## The thermal force during start-up of a resonator loop

Consider a silicon tuning fork in a feedback loop that starts from its own thermal motion. The logistic start-up formula takes an initial amplitude from thermal equilibrium and then lets the amplitude grow without noise. The thermal force thus sets the start and is absent afterwards. This section keeps the force after the loop closes and derives the resulting change of the start-up time.

### Where the assumption enters

Let $x$ be the tip displacement in the working mode, $k$ the modal stiffness (elastic energy $kx^2/2$), $m$ the modal mass, $\omega_0=\sqrt{k/m}$, and $Q$ the quality factor. The amplitude damping rate is $\Gamma=\omega_0/(2Q)$. The loop applies a force in phase with the velocity, with small-signal gain $G>1$ (drive over damping) and a cubic saturation term of strength $b>0$:

$$\ddot x+2\Gamma\dot x+\omega_0^2x=2\Gamma\left(G\dot x-b\dot x^3\right)+\frac{F(t)}{m}.$$

Here $F$ is the thermal force. The loop is taken to add no noise of its own and to respond without delay.

Set $F=0$ first. Write $x=A\cos\theta$ and $\dot x=-\omega_0A\sin\theta$, with $A$ nearly constant over one period. This requires the damping and drive rates to be small against $\omega_0$. Averaging over a period gives

$$\dot A=-\frac{1}{2\pi\omega_0}\int_0^{2\pi}2\Gamma\left[(G-1)\dot x-b\dot x^3\right]\sin\theta\,d\theta
=\Gamma\left[(G-1)A-\tfrac34 b\,\omega_0^2A^3\right].$$

With the growth rate $\lambda$ and the steady amplitude $A_s$,

$$\lambda=\Gamma(G-1)=\frac{\omega_0(G-1)}{2Q},\qquad A_s^2=\frac{4(G-1)}{3b\,\omega_0^2},$$

this becomes

$$\dot A=\lambda A\left(1-\frac{A^2}{A_s^2}\right).$$

The squared amplitude therefore follows a logistic law. Separation of variables gives the time from $A_0$ to $pA_s$, with $0<p<1$:

$$\lambda t=\ln\frac{p}{\sqrt{1-p^2}}-\ln\frac{A_0/A_s}{\sqrt{1-A_0^2/A_s^2}}.$$

For $A_0\ll A_s$ this reduces to

$$t_0=\frac{2Q}{\omega_0(G-1)}\left[\ln\frac{A_s}{A_0}+c\right],\qquad c=\ln\frac{p}{\sqrt{1-p^2}}.$$

At $p=$ 0.9 the constant is $c=$ 0.725.

The assumption entered when $F$ was set to zero. A thermal start contradicts it: the same force that produced $A_0$ continues to act when the loop closes.

### Keeping the force

Write $x=\mathrm{Re}\,[a(t)e^{i\omega_0t}]$ with a slowly varying complex amplitude $a$, so that $A=|a|$. Take the thermal force to be Gaussian, with a flat spectrum across the resonance. After averaging over the fast oscillation it acts as a circular complex white noise $\eta$:

$$\dot a=\lambda\left(1-\frac{|a|^2}{A_s^2}\right)a+\eta,$$

$$\langle\eta(t)\eta^*(t')\rangle=2\Gamma A_T^2\,\delta(t-t'),\qquad \langle\eta(t)\eta(t')\rangle=0.$$

The constant $A_T$ follows from the open loop, where $\dot a=-\Gamma a+\eta$ and

$$\frac{d}{dt}\langle|a|^2\rangle=-2\Gamma\langle|a|^2\rangle+2\Gamma A_T^2.$$

The stationary value is $\langle|a|^2\rangle=A_T^2$. Since $\langle x^2\rangle=\langle|a|^2\rangle/2$, classical equipartition at temperature $T$ requires

$$A_T^2=\frac{2k_BT}{k}.$$

The loop closes at $t=0$ on a resonator in this equilibrium. Then $a(0)$ is a circular complex Gaussian variable with mean square $A_T^2$, and it is independent of the later noise.

### The correction from the linear stage

While $|a|\ll A_s$, the cubic term drops out, and the solution is

$$a(t)=e^{\lambda t}\beta(t),\qquad \beta(t)=a(0)+\int_0^te^{-\lambda s}\eta(s)\,ds.$$

The integral converges as $t$ grows, because a later kick has less time to be amplified. The limit $\beta_\infty$ is again a circular complex Gaussian variable. Its mean square is

$$\langle|\beta_\infty|^2\rangle=A_T^2\left(1+2\Gamma\int_0^\infty e^{-2\lambda s}ds\right)
=A_T^2\left(1+\frac{1}{G-1}\right)=A_T^2\,\frac{G}{G-1}.$$

The motion present at closure supplies a fraction $(G-1)/G$ of this mean square, and the force acting after closure supplies the fraction $1/G$.

Let $\varepsilon=A_T/A_s$, and consider $\varepsilon\to0$ at fixed $G>1$. The linear stage can be joined to the saturating stage at the amplitude $A_m=\sqrt{A_TA_s}$:

- At $A_m$ the relative saturation term is $A_m^2/A_s^2=\varepsilon$.
- A small radial kick $\delta A$ at amplitude $A$ changes $\lambda t$ by $-\delta A/[A(1-A^2/A_s^2)]$. The radial noise has variance $\Gamma A_T^2$ per unit time. To lowest order in the noise, the kicks received between $A_m$ and $pA_s$ therefore add to the variance of $\lambda t$ the amount

$$\frac{A_T^2}{G-1}\int_{A_m}^{pA_s}\frac{dA}{A^3(1-A^2/A_s^2)^3}\le\frac{\varepsilon}{2(G-1)(1-p^2)^3}.$$

Both quantities vanish with $\varepsilon$. To leading order the growth is thus the noiseless growth from an equivalent initial amplitude $|\beta_\infty|$:

$$\lambda t=\ln\frac{A_s}{|\beta_\infty|}+c.$$

Without the force after closure, $|a(0)|$ would stand in place of $|\beta_\infty|$. The two squared amplitudes have exponential distributions that differ by the scale factor $G/(G-1)$. A scale factor in the amplitude becomes a shift in the logarithm. The whole distribution of start-up times therefore moves by

$$\boxed{\;\Delta t=-\frac{1}{2\lambda}\ln\frac{G}{G-1}=-\frac{Q}{\omega_0(G-1)}\ln\frac{G}{G-1}\;}$$

The force shortens the mean start-up time and leaves the width of the distribution unchanged to this order.

### The mean time

Inserting the root-mean-square value $A_0=A_T$ into $t_0$ does not give the mean over thermal starts, even without the later force. That difference has to be kept apart from $\Delta t$. If $y$ has the distribution $e^{-y}$ on $y>0$, then

$$\langle\ln y\rangle=\int_0^\infty e^{-y}\ln y\,dy=-\gamma_E,\qquad \mathrm{var}(\ln y)=\frac{\pi^2}{6},$$

where $\gamma_E$ is Euler's constant. Applying this to $y=|a(0)|^2/A_T^2$ gives the mean time without the later force,

$$\langle t\rangle_{\rm free}=\frac1\lambda\left[\ln\frac{A_s}{A_T}+c+\frac{\gamma_E}{2}\right].$$

Applying it to $|\beta_\infty|^2$, divided by its own mean, gives the mean time with the force,

$$\langle t\rangle=\frac{2Q}{\omega_0(G-1)}\left[\ln\frac{A_s}{A_T}+c+\frac{\gamma_E}{2}-\frac12\ln\frac{G}{G-1}\right].$$

In both cases the standard deviation is $\pi/(2\sqrt6\,\lambda)$.

The last two terms have opposite signs. They cancel when $G/(G-1)=e^{\gamma_E}$, which is at $G=$ 2.28. Below this gain the formula with $A_0=A_T$ gives a time longer than the mean, and above it a time shorter than the mean, to leading order in $\varepsilon$.

At which loop gains does the formula with $A_0=A_T$ overestimate the mean start-up time, and at which does it underestimate it? The plot shows the leading-order mean minus $t_0$ in units of $1/\lambda$, with and without the later force; $p$ and $A_s/A_T$ drop out of this difference. With the force, the curve lies below zero at low gain, crosses it at $G=$ 2.28 and then approaches the constant force-free value from below.

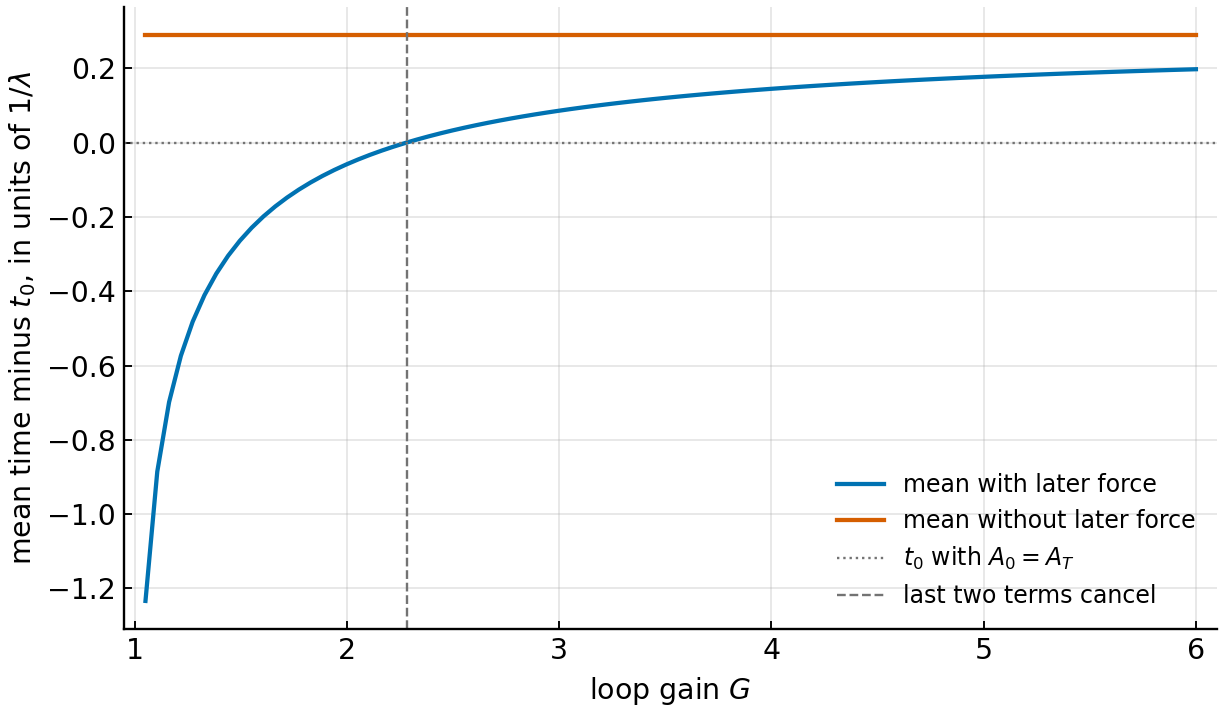

### A derivation with noise and saturation together

The mean time can also be obtained without joining two stages. Let $v=|a|^2/A_s^2$ and $v_1=p^2$. Each quadrature of $a/A_s$ receives noise of variance $\Gamma\varepsilon^2$ per unit time. The noise part of the backward equation is therefore $\tfrac12\Gamma\varepsilon^2$ times the Laplacian in the plane of the two quadratures. Acting on a function $f(v)$, the Laplacian gives $4f'+4vf''$.

Let $\tau(v)$ be the mean time to reach $v_1$ for the first time from $v<v_1$. It obeys

$$2\lambda v(1-v)\tau'+2\Gamma\varepsilon^2(\tau'+v\tau'')=-1,\qquad \tau(v_1)=0,$$

and is regular at $v=0$. With $\vartheta=\lambda\tau$ and $\kappa=(G-1)/\varepsilon^2$ this reads

$$v\vartheta''+\left[1+\kappa v(1-v)\right]\vartheta'=-\frac{\kappa}{2}.$$

Multiplication by $e^{\Phi}$, with $\Phi(v)=\kappa(v-v^2/2)$, turns the left side into $(ve^{\Phi}\vartheta')'$. Regularity at the origin then fixes

$$\vartheta'(v)=-\frac{\kappa}{2v}\int_0^ve^{\Phi(s)-\Phi(v)}ds.$$

Substitute $s=v-r/\kappa$ and integrate $-\vartheta'$ from the starting point $v_0$ to $v_1$. Then average over thermal starts, for which the probability of $v_0<v$ is $1-e^{-v/\varepsilon^2}$. A start above $v_1$ counts as zero time. The result is

$$\lambda\langle t\rangle=\frac12\int_0^{v_1}\frac{dv}{v}\left(1-e^{-v/\varepsilon^2}\right)K(v),\qquad
K(v)=\int_0^{\kappa v}e^{-r(1-v)-r^2/(2\kappa)}dr.$$

For small $\varepsilon$ the parameter $\kappa$ is large. Since $1-r^2/(2\kappa)\le e^{-r^2/(2\kappa)}\le1$, dropping the quadratic exponent changes $K$ by at most $1/[\kappa(1-v)^3]$. The resulting change of the mean is at most of order $\kappa^{-1}\ln(1/\varepsilon)$ and vanishes in the limit. What remains is

$$K(v)\to\frac{1-e^{-\kappa v(1-v)}}{1-v}.$$

Now use $1/[v(1-v)]=1/v+1/(1-v)$. In the part with $1/(1-v)$, the exponentials contribute nothing in the limit, and the integral gives $-\tfrac12\ln(1-v_1)$. In the part with $1/v$, the exponential $e^{-\kappa v(1-v)}$ matters for $v$ of order $1/\kappa$, so its exponent may be replaced by $-y$ with $y=\kappa v$. This part becomes

$$\frac12\int_0^{\kappa v_1}\frac{dy}{y}\left(1-e^{-y/(G-1)}\right)\left(1-e^{-y}\right)\to\frac12\left[\ln(\kappa v_1)+\gamma_E-\ln G\right].$$

The term $-\ln G$ comes from Frullani's integral, with $q=1/(G-1)$:

$$\int_0^\infty\frac{e^{-qy}-e^{-(1+q)y}}{y}\,dy=\ln\frac{1+q}{q}=\ln G.$$

The sum of the two parts is

$$\lambda\langle t\rangle=\frac12\left[\ln\frac{v_1}{1-v_1}+\ln\frac{G-1}{G\varepsilon^2}+\gamma_E\right],$$

which is the mean time found from the linear stage.

### Size for the tuning fork

Take a model fork at 32 kHz and 300 K, with an assumed quality factor $Q=$ 10000, an assumed loop gain $G=$ 1.5, an assumed modal stiffness $k=$ 50 N/m and an assumed steady amplitude $A_s=$ 100 nm. In this model

- the thermal amplitude is $A_T=$ 12.9 pm;
- the growth time is $1/\lambda=$ 199 ms;
- the noiseless formula with $A_0=A_T$ gives $t_0=$ 1.93 s;
- the mean over thermal starts without the later force is 1.98 s;
- the later force changes this mean by $\Delta t=$ −109 ms, to 1.87 s.

The correction shortens the force-free mean by 5.51 percent. At this gain, 66.7 percent of the mean square $\langle|\beta_\infty|^2\rangle$ comes from the force acting after closure. The standard deviation of a single start-up time is 128 ms, which is larger than the size of the shift.

Numerical evaluation of the double integral for these parameters gives $\lambda\langle t\rangle=$ 9.42221, and the closed form gives 9.42221. They agree within one part in $10^5$.

The next table uses three assumed loop gains. The saturation strength $b$ is adjusted so that $A_s$ stays fixed, and the other parameters are unchanged.

| $G$ | mean without later force (s) | shortening by the force (s) | shortening (percent) |
|---|---|---|---|
| 1.1 | 9.92 | 1.19 | 12.0 |
| 2 | 0.992 | 0.0345 | 3.48 |
| 4 | 0.331 | 0.00477 | 1.44 |

The relative shortening falls as $G$ rises, because $\ln[G/(G-1)]$ decreases while the bracket in $\langle t\rangle_{\rm free}$ stays fixed. For large $G$ the logarithm approaches $1/G$: the initial motion is amplified before the force can add much to it. As $G$ approaches 1 the logarithm grows, because the kicks keep their weight for a longer time $1/\lambda$. The derivation then requires $G-1\gg\varepsilon^2$, so that $\kappa$ remains large.